Appendix A. The Weyl law from paths of zero length

A.1 Premises and conventions

Consider a system with f Cartesian coordinates q, conjugate momenta p and Hamilton function

H(q,p) = p²/2m + U(q).   (A1)

Unequal masses are brought to a common value m by rescaling each coordinate and its momentum by reciprocal factors, which leaves the volume element dq dp unchanged. The operator Ĥ follows from p → −iħ∇. There is no spin, and no exchange symmetry is imposed. The potential is of one of two kinds.

(a) U is continuous everywhere, its minimum value is 0, and ∫ exp(−βU) dq is finite for every β > 0.

(b) U = 0 inside a bounded open region D and is infinite outside, so that wave functions vanish on the boundary. This is a box.

In both cases energy is measured from the bottom of the potential. Section A.5 shows that exp(−βĤ) has a finite trace, so the spectrum consists of discrete levels Eₙ, which we list with their multiplicities. The counting function and the density of states are

N(E) = Σₙ Θ(E − Eₙ),   d(E) = dN/dE = Σₙ δ(E − Eₙ),   (A2)

where Θ is the unit step with Θ(0) = 1.

A.2 The density of states as a transform of the propagator

The propagator is K(q,q′;t) = ⟨q|exp(−iĤt/ħ)|q′⟩. Evaluating its trace once in the position basis and once in the energy basis gives

T(t) = ∫ K(q,q;t) dq = Σₙ exp(−iEₙt/ħ).   (A3)

The sum converges for Im t < 0. On the negative imaginary axis, t = −iħβ, it is the partition function

Z(β) = Σₙ exp(−βEₙ) = ∫ exp(−βE) dN(E).   (A4)

All time integrals below run parallel to the real axis, just beneath it, and are read as distributions in E. The Fourier representation of the delta function is ∫ exp[i(E − Eₙ)t/ħ] dt = 2πħ δ(E − Eₙ). Applied to each term of (A3), it gives

d(E) = (2πħ)⁻¹ ∫ exp(iEt/ħ) T(t) dt.   (A5)

Averaging (A5) over energy with a normalized Gaussian of standard deviation Δ multiplies the integrand by exp(−Δ²t²/2ħ²). Such an average therefore suppresses times longer than ħ/Δ. We accordingly define the mean density d₀(E) as the transform (A5) of the leading short-time form of T(t). Section A.5 proves in what sense d₀ is the mean of d.

A.3 The short-time propagator

By the Trotter product formula, the evolution operator is the limit of a product of many short steps. A step of duration t has the form

exp(−iUt/2ħ) exp(−ip̂²t/2mħ) exp(−iUt/2ħ),

and its kernel is the short-time propagator K₀. For a box, both end points are taken inside D. The outer factors are diagonal in position. The middle factor is diagonal in the momentum states ⟨q|p⟩ = (2πħ)^(−f/2) exp(ip·q/ħ). Inserting a complete set of these, and writing Ū = [U(q) + U(q′)]/2, we obtain

K₀(q,q′;t) = (2πħ)^(−f) ∫ dp exp[(i/ħ)(p·(q − q′) − tp²/2m − tŪ)].   (A6)

The integral factorizes into f Gaussian integrals, which converge for Im t < 0. Completing the square about p = m(q − q′)/t gives

K₀(q,q′;t) = (m/2πiħt)^(f/2) exp[(i/ħ)(m|q − q′|²/2t − tŪ)].   (A7)

The branch of the prefactor is the one that is positive at t = −iħβ. The expression multiplying i/ħ is the action of the straight path from q′ to q, with the potential term evaluated by the trapezoidal rule. The trace requires q′ = q, and the path then has zero length:

K₀(q,q;t) = (m/2πiħt)^(f/2) exp[−itU(q)/ħ].   (A8)

The short classical path that returns to q collapses onto this one. To see this where U is smooth, replace U near q by its linear approximation, with gradient G. Newton's equation then has the returning solution q + Gτ(t − τ)/2m for 0 ≤ τ ≤ t. Its length is |G|t²/4m, and the integral of the Lagrangian along it is −tU(q) − G²t³/24m. As t → 0 the length vanishes, and the action agrees to first order in t with that in (A8).

A.4 Trace and transformation to energy

Set q′ = q in (A6), which removes the term p·(q − q′), and integrate over q:

T₀(t) = (2πħ)^(−f) ∫ dq dp exp[−iH(q,p)t/ħ].   (A9)

Under either premise this integral converges absolutely for Im t < 0. Insert it in (A5) and do the time integral at fixed q and p. It is the Fourier integral of Section A.2 with H(q,p) in place of Eₙ, and its factor 2πħ cancels the one in (A5). The result is the Weyl law,

d₀(E) = (2πħ)^(−f) ∫ dq dp δ(E − H(q,p)).   (A10)

Integration over energy turns the delta function into a step:

N₀(E) = Ω(E)/(2πħ)^f,   Ω(E) = ∫ dq dp Θ(E − H(q,p)).   (A11)

The mean count thus assigns one state to each phase-space volume (2πħ)^f.

At fixed q, the allowed momenta fill a ball of radius √[2m(E − U)]. The unit ball in f dimensions has volume B_f = π^(f/2)/Γ(f/2 + 1), so

N₀(E) = B_f (2πħ)^(−f) ∫ [2m(E − U(q))]^(f/2) dq,   (A12)

where the integral covers the region U(q) < E. This region has finite volume under either premise. It follows that Ω is finite and continuous, and strictly increasing for E > 0.

A.5 The limit in which the law holds

At t = −iħβ the full propagator is given by the Feynman–Kac formula. Write each closed path as q + σb(s) with 0 ≤ s ≤ 1 and σ = ħ√(β/m). Here b is a standard Brownian bridge: a continuous Gaussian random loop with b(0) = b(1) = 0, whose independent components have mean zero and variance s(1 − s). Its distribution does not depend on ħ. With ⟨…⟩ denoting the average over loops,

Z(β) = (2πσ²)^(−f/2) ∫ ⟨W⟩ dq,   W = exp[−β ∫₀¹ U(q + σb(s)) ds].   (A13)

For a box, W is 1 if the loop stays in D and 0 otherwise. Replacing every loop by its base point gives

Z₀(β) = (2πσ²)^(−f/2) ∫ exp[−βU(q)] dq,   (A14)

which is the trace of (A8) at t = −iħβ. We now bound Z/Z₀ from both sides.

For the upper bound, the convexity of the exponential (Jensen's inequality) gives, in case (a),

W ≤ ∫₀¹ exp[−βU(q + σb(s))] ds.

On integration over q at fixed loop and fixed s, the shift σb(s) drops out. Hence Z ≤ Z₀. In case (b) the same bound holds because W ≤ 1 for q in D and W = 0 for q outside. This establishes the finite trace used in Section A.1.

For the lower bound, let ħ → 0 at fixed β, so that σ → 0. Each loop is bounded and therefore shrinks to its base point. In case (a), the continuity of U gives W → exp[−βU(q)]. In case (b), a loop based in the open region D eventually lies wholly inside it, so W → 1. Since W ≥ 0, Fatou's lemma gives lim inf Z/Z₀ ≥ 1.

Together the bounds give Z/Z₀ → 1. By (A4), (A9) and (A11), this means that for every β > 0

(2πħ)^f ∫ exp(−βE) dN(E) → ∫ exp(−βE) dΩ(E).

The continuity theorem for Laplace transforms states that, if the transforms of positive measures on E ≥ 0 converge in this way, their cumulative functions converge wherever the limiting one is continuous. Since Ω is continuous,

N(E)/N₀(E) → 1 as ħ → 0 at fixed E > 0.   (A15)

Subtracting this statement at two energies shows that the number of levels in a fixed interval of positive energies, divided by the integral of d₀ over that interval, tends to 1. In this sense d₀ is the mean density. The proof uses premise (a) or (b) and makes no assumption about whether the classical motion is regular or chaotic.

A.6 Boxes

For a box, the integrand of (A12) is constant on D. With the wavenumber k = √(2mE)/ħ and the f-dimensional volume |D|,

N₀ = B_f |D| (k/2π)^f.   (A16)

In three dimensions B₃ = 4π/3 and |D| is the volume V. In two dimensions B₂ = π and |D| is the area A. Using dk/dE = m/ħ²k for the densities, we find

f = 3:   N₀ = Vk³/(6π²),   d₀ = Vmk/(2π²ħ²),   (A17)

f = 2:   N₀ = Ak²/(4π),   d₀ = Am/(2πħ²).   (A18)

The shape of D does not enter. The levels are ħ²/2m times the eigenvalues of −∇² in D, so N depends on E and ħ through k. For a fixed box, the limit (A15) is therefore the limit k → ∞.

A.7 Harmonic oscillators

Let U = Σⱼ mωⱼ²qⱼ²/2 with all ωⱼ > 0, which satisfies premise (a), and write εⱼ = ħωⱼ. The substitution xⱼ = ωⱼqⱼ√(m/2), yⱼ = pⱼ/√(2m) gives

H = Σⱼ (xⱼ² + yⱼ²),   dqⱼ dpⱼ = (2/ωⱼ) dxⱼ dyⱼ.

The region H ≤ E becomes a ball of radius √E in 2f dimensions, with volume π^f E^f/f!. Thus Ω = (2πE)^f/(f! Πⱼ ωⱼ), and (A11) gives

N₀(E) = E^f/(f! Πⱼ ħωⱼ),   d₀(E) = E^(f−1)/[(f − 1)! Πⱼ ħωⱼ].   (A19)

The levels are Σⱼ εⱼ(vⱼ + 1/2) with integers vⱼ ≥ 0. Hence N depends on E and ħ through E/ħ, and (A15) is the limit E → ∞ at fixed frequencies. The energy E in (A19) includes the zero-point energy E_z = Σⱼ εⱼ/2.

The smooth corrections at finite energy follow from the higher orders in time. Summing one geometric series for each mode gives

Z(β) = Πⱼ [2 sinh(βεⱼ/2)]⁻¹.   (A20)

For small u, ln[u/(2 sinh(u/2))] = −u²/24 + u⁴/(4·6!) − …. Set u = βεⱼ, sum over the modes and exponentiate. With S₂ = Σⱼ εⱼ² and S₄ = Σⱼ εⱼ⁴,

Z(β) = (β^f Πⱼ εⱼ)⁻¹ [1 − β²S₂/24 + β⁴(5S₂² + 2S₄)/(8·6!) − …].   (A21)

For E not equal to a level, the inverse of (A4) is

N(E) = (2πi)⁻¹ ∫ exp(βE) Z(β) dβ/β,

taken upward along a vertical line with Re β > 0. Besides the pole at β = 0, the integrand has poles at β = 2πir/εⱼ for nonzero integers r. These correspond to the times t = 2πr/ωⱼ, the repeated periods of the normal modes, and their residues carry the oscillating factors exp(2πirE/εⱼ).

We define the smooth count N̄ as the residue at β = 0, the contribution of zero time. The residue of exp(βE)/β^(n+1) is Eⁿ/n! for n ≥ 0 and vanishes for n < 0. Applied to (A21), this gives a polynomial in E:

N̄(E) = N₀(E) (1 − a₂ + a₄ − …),   (A22)

a₂ = f(f − 1) S₂/(24E²),

a₄ = f(f − 1)(f − 2)(f − 3)(5S₂² + 2S₄)/(8·6!·E⁴).

The leading term reproduces (A19). The first correction is small when E is large compared with √[f(f − 1)S₂/24].

A.8 Illustration: a harmonic model of CH₄ at 2 eV

We model CH₄ as five atoms vibrating about an assumed nonlinear equilibrium, with translation and rotation left out, so that f = 3·5 − 6 = 9. The modes are assumed harmonic and uncoupled. They are given assumed round wavenumbers of 3000 cm⁻¹ (4 modes), 1500 cm⁻¹ (2 modes) and 1300 cm⁻¹ (3 modes). All results below belong to this model.

Multiplying the wavenumbers by hc gives the three distinct quanta ε₁ = 0.372 eV, ε₂ = 0.186 eV and ε₃ = 0.161 eV. The zero-point energy is E_z = 1.172 eV. We count the states with excitation energy up to E_x = 2 eV above the ground state, so the energy to be used in (A19) is

E = E_x + E_z = 3.172 eV.

The Weyl law gives N₀ = 32286 and a mean density d₀ = fN₀/E = 9.16 × 10⁴ states per eV. Inserting E_x in place of E would lower N₀ by the factor (E/E_x)⁹ = 63.4. The corrections in (A22) are a₂ = 0.209 and a₄ = 0.0136.

The same states can be counted directly. A group of g modes of equal frequency holds n quanta in C(n + g − 1, g − 1) ways, where C is the binomial coefficient, and it holds at most M quanta in C(M + g, g) ways. Let n₁, n₂ and n₃ be the numbers of quanta in the three groups. Summing over n₃ first gives

N = Σ C(n₁ + 3, 3) (n₂ + 1) C(M + 3, 3),   (A23)

where M is the integer part of (E_x − n₁ε₁ − n₂ε₂)/ε₃, and the sum covers all n₁, n₂ ≥ 0 with n₁ε₁ + n₂ε₂ ≤ E_x. The results are:

Weyl law, N₀:   32286
With the first correction, N₀(1 − a₂):   25541
With two corrections, N₀(1 − a₂ + a₄):   25979
Direct count, N:   26703

The zero-length paths alone give a value 21 per cent above the direct count. With the two short-time corrections the value lies 2.7 per cent below it, a difference of 724 states. Because ε₁ = 2ε₂ in the model, all states with 2n₁ + n₂ = 9 and n₃ = 2 form one level, which lies 3.9 meV below E and contains 1512 states. The remaining difference is thus smaller than this single step of the staircase N(E).

The excitation energy E_x is varied in the figure over a window around 2 eV narrow enough to show the individual levels, with the three wavenumbers held fixed. The direct count is constant between levels and jumps at each one, by 1512 states at E_x = 1.996 eV. The Weyl law N₀ lies well above the staircase throughout the window, whereas the curve with two corrections runs close to its lower corners and passes through this step.

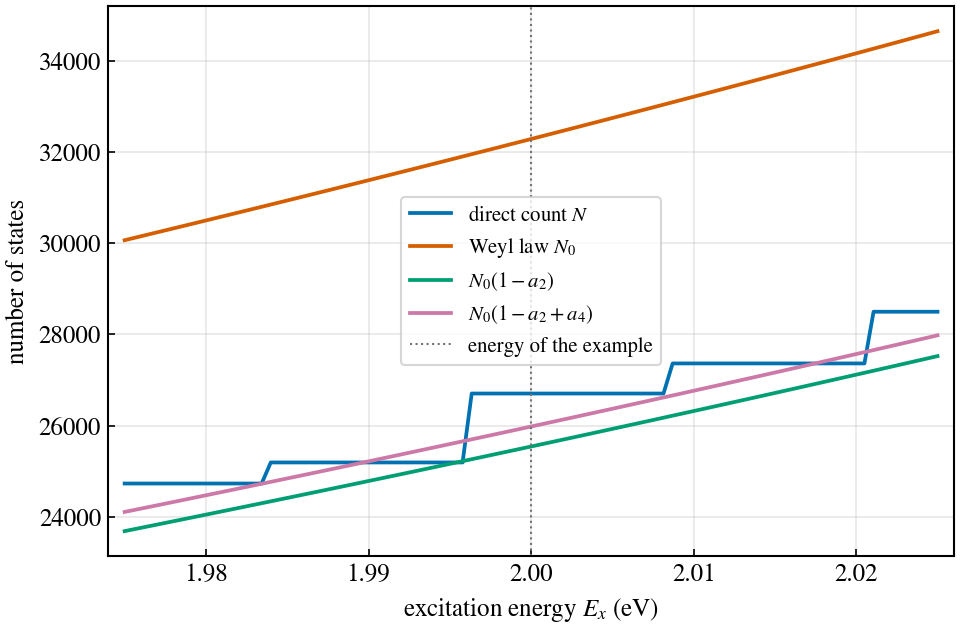

